# Multiwavelength $A_+$ versus $A_-$ regression: margin comments

**On the symbols.** Two targets each carry a top grating over a bottom grating of the same pitch $P$. The top grating is displaced from the bottom one by $x=OV+d$ in the first target and by $x=OV-d$ in the second. Here $OV$ is the overlay error and $d>0$ the programmed bias. The signal of a target is the difference of its first-order intensities, $A=I_{+1}-I_{-1}$, and the two signals are $A_+$ and $A_-$. The claim to be justified is

$$OV=d\,\frac{s+1}{s-1},$$

where $s$ is the slope of the line traced by the points $(A_-,A_+)$ as the wavelength changes.

**On "the signal is linear in the shift".** Let light fall at normal incidence, and let each first order be the sum of two waves: one diffracted by the top grating with amplitude $t>0$, one by the bottom grating with amplitude $b>0$ and relative phase $\beta$. With $q=2\pi/P$, displacing the top grating by $x$ multiplies its order $\pm1$ by $e^{\mp iqx}$. Hence

$$I_{\pm1}=\left|t\,e^{\mp iqx}+b\,e^{i\beta}\right|^2=t^2+b^2+2tb\cos(\beta\pm qx),$$

$$A=2tb\,[\cos(\beta+qx)-\cos(\beta-qx)]=-4tb\sin\beta\,\sin qx .$$

To first order in $qx$ this is $A=Kx$ with $K=-4tbq\sin\beta$. Now add an offset $C$, which is by premise the same for both targets and for all wavelengths used:

$$A_+=K(OV+d)+C,\qquad A_-=K(OV-d)+C .$$

Backgrounds $B_{\pm1}$ added to the two intensities produce such an offset, $C=B_{+1}-B_{-1}$, if their difference is independent of target and wavelength.

**On "varying $K$ by wavelength".** Let the gratings be separated by a transparent stack of thickness $h$ and effective index $n$. The bottom wave travels down as order zero and up as a first order, so with $k=2\pi/\lambda$

$$\beta=h\left[nk+\sqrt{n^2k^2-q^2}\,\right]+\beta_0 .$$

Take $n$ and $\beta_0$ as constant over the band. The change of $\beta$ between two wavelengths is then proportional to $h$. If it exceeds $\pi$, the band contains a zero of $\sin\beta$ in its interior, and $K$ changes sign there. A thick stack thus spreads the points to both sides of $K=0$.

**On "gives a line".** Subtract $C$ from both signals. For $OV\neq d$ the second equation gives $K=(A_--C)/(OV-d)$, and the first becomes

$$A_+=s\,A_-+C(1-s),\qquad s=\frac{OV+d}{OV-d}.$$

Neither coefficient contains $K$, so all wavelengths share this line. Two different values of $K$ are needed to fix it, since equal values give the same point.

The offset enters the intercept and leaves the slope alone. At $K=0$ both signals equal $C$, so the line crosses the diagonal $A_+=A_-$ at $(C,C)$. Changing $C$ slides the line parallel to itself.

**On "hence $OV$".** Multiply out the slope:

$$s(OV-d)=OV+d\quad\Rightarrow\quad OV(s-1)=d(s+1).$$

Division by $s-1$ is allowed, because $s-1=2d/(OV-d)$ and $d>0$. This yields the claim. Three checks fix the signs:

- $OV=0$ corresponds to $s=-1$.
- $OV=-d$ corresponds to $s=0$.
- $OV\to d$ corresponds to $|s|\to\infty$, a vertical line, and the formula then tends to $d$.

**On "free of $C$".** With one wavelength, the sum and difference of the signals give

$$d\,\frac{A_++A_-}{A_+-A_-}=d\,\frac{2K\,OV+2C}{2Kd}=OV+\frac{C}{K}.$$

The error $C/K$ grows without bound as $K\to0$ and changes sign with $K$. The slope removes it because a slope uses differences between wavelengths, in which a constant $C$ cancels.

The word "constant" carries the argument. Two kinds of bottom-grating asymmetry show what happens without it.

*Phase asymmetry.* Let the bottom wave have phase $\beta\pm\eta$ in order $\pm1$. Then

$$A=-4tb\sin\beta\,\sin(qx+\eta).$$

This equals the signal of a symmetric target displaced by $x+\eta/q$. If $\eta$ is the same at all wavelengths, the points still lie on a line, but the linear formula returns $OV+\eta/q$. Straightness of the line therefore does not prove that the asymmetry has been removed.

*Amplitude asymmetry.* Let the bottom amplitude be $b(1\pm\varepsilon)$ in order $\pm1$. Then

$$A=4\varepsilon b^2+4\varepsilon tb\cos\beta\cos qx-4tb\sin\beta\sin qx .$$

To first order in $qx$ the offset is $4\varepsilon b(b+t\cos\beta)$, which varies with $\beta$. Constancy of $C$ is thus a separate premise, which this asymmetry does not supply.

**On "regression".** Both coordinates are measured. Assume independent Gaussian errors of equal variance in $A_+$ and $A_-$. The likelihood is then largest when the summed squared displacement of the points from the line is smallest, and the shortest displacement is the perpendicular one. Write $x_i=A_{-,i}$ and $y_i=A_{+,i}$ in this comment. For the line $y=sx+a$ the quantity to minimise is

$$\frac{\sum_i(y_i-sx_i-a)^2}{1+s^2}.$$

Setting the derivative in $a$ to zero gives $a=\bar y-s\bar x$. With $S_{xx}=\sum(x_i-\bar x)^2$, $S_{yy}=\sum(y_i-\bar y)^2$ and $S_{xy}=\sum(x_i-\bar x)(y_i-\bar y)$ there remains

$$Q(s)=\frac{S_{yy}-2sS_{xy}+s^2S_{xx}}{1+s^2},$$

$$Q'(s)=\frac{2\,[\,s^2S_{xy}+s(S_{xx}-S_{yy})-S_{xy}\,]}{(1+s^2)^2}.$$

Let $S_{xy}\neq0$. The two roots of the bracket have product $-1$, hence opposite signs. Since $Q(s)<Q(-s)$ whenever $sS_{xy}>0$, and $Q$ approaches $S_{xx}$ from below as $|s|\to\infty$ on that side, the minimum is the root with the sign of $S_{xy}$:

$$s=\frac{S_{yy}-S_{xx}+\sqrt{(S_{yy}-S_{xx})^2+4S_{xy}^2}}{2S_{xy}} .$$

The intercept then gives the offset, $C=(\bar y-s\bar x)/(1-s)$.

**On the dropped sine.** Keep $\sin qx$ in place of $qx$, with the same constant $C$. The slope becomes $s=\sin[q(OV+d)]/\sin[q(OV-d)]$, and the addition theorems give

$$\frac{s+1}{s-1}=\frac{2\sin(q\,OV)\cos(qd)}{2\cos(q\,OV)\sin(qd)}=\frac{\tan(q\,OV)}{\tan(qd)} .$$

For $|OV|<P/4$ and $d<P/4$,

$$OV=\frac1q\arctan\!\left[\tan(qd)\,\frac{s+1}{s-1}\right],$$

which reduces to the linear result when both tangents are replaced by their arguments.

**Numerical illustration: near-infrared light on a thick memory stack.** The model stack has an assumed thickness of 6000 nm and an assumed effective index of 1.7. The targets have pitch 1000 nm and bias 20 nm. Between 840 nm and 860 nm the phase $\beta$ changes by 3.82 rad. This exceeds $\pi$, so the model predicts a sign change of $K$ within the band.

The following invented readings are in percent of the incident intensity. The last column applies the one-wavelength formula.

| $\lambda$ (nm) | $A_+$ (%) | $A_-$ (%) | one-wavelength value (nm) |
|---|---|---|---|
| 840 | 2.27 | -0.97 | 8.02 |
| 845 | 3.15 | -1.64 | 6.30 |
| 850 | 2.01 | -0.80 | 8.61 |
| 855 | -0.33 | 0.94 | -9.61 |
| 860 | -2.14 | 2.27 | -0.59 |

Because $A_+-A_-=2Kd$, the readings show $K$ changing sign between the third and fourth wavelengths. The one-wavelength values change sign there too.

The perpendicular fit gives $s$ = −1.354 and $C$ = 0.398 %. The linear formula then yields

$OV$ = 3.01 nm,

and the sine form yields 3.02 nm from the same slope.

$A_-$ is varied along the fitted line, with the slope $s$ = −1.354 and the offset $C$ = 0.398 % held fixed, and the points are the five readings of the table. They lie close to the line, on both sides of its crossing with the diagonal $A_+=A_-$ at $(C,C)$, where $K=0$.

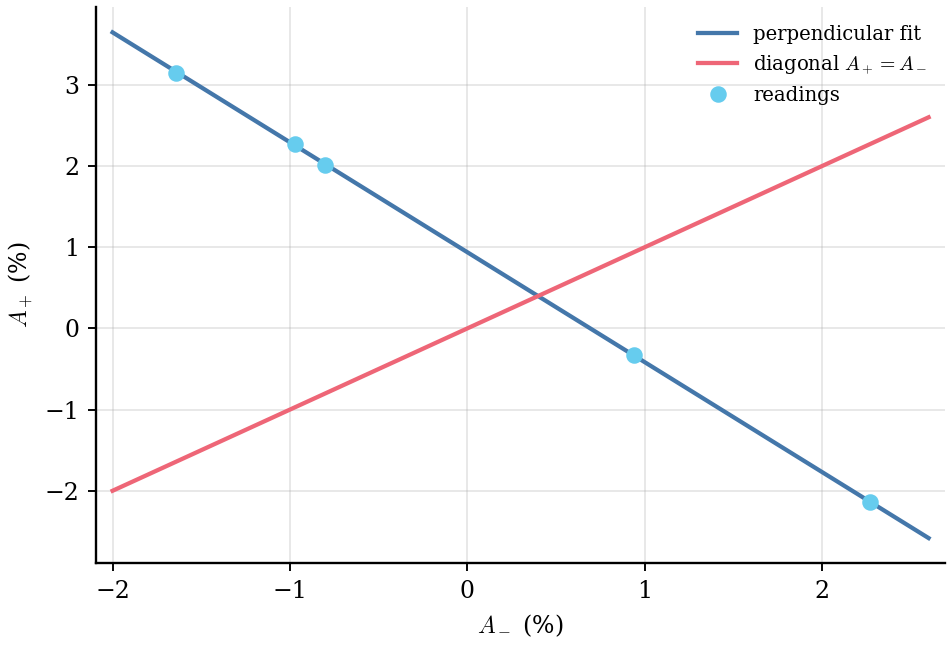

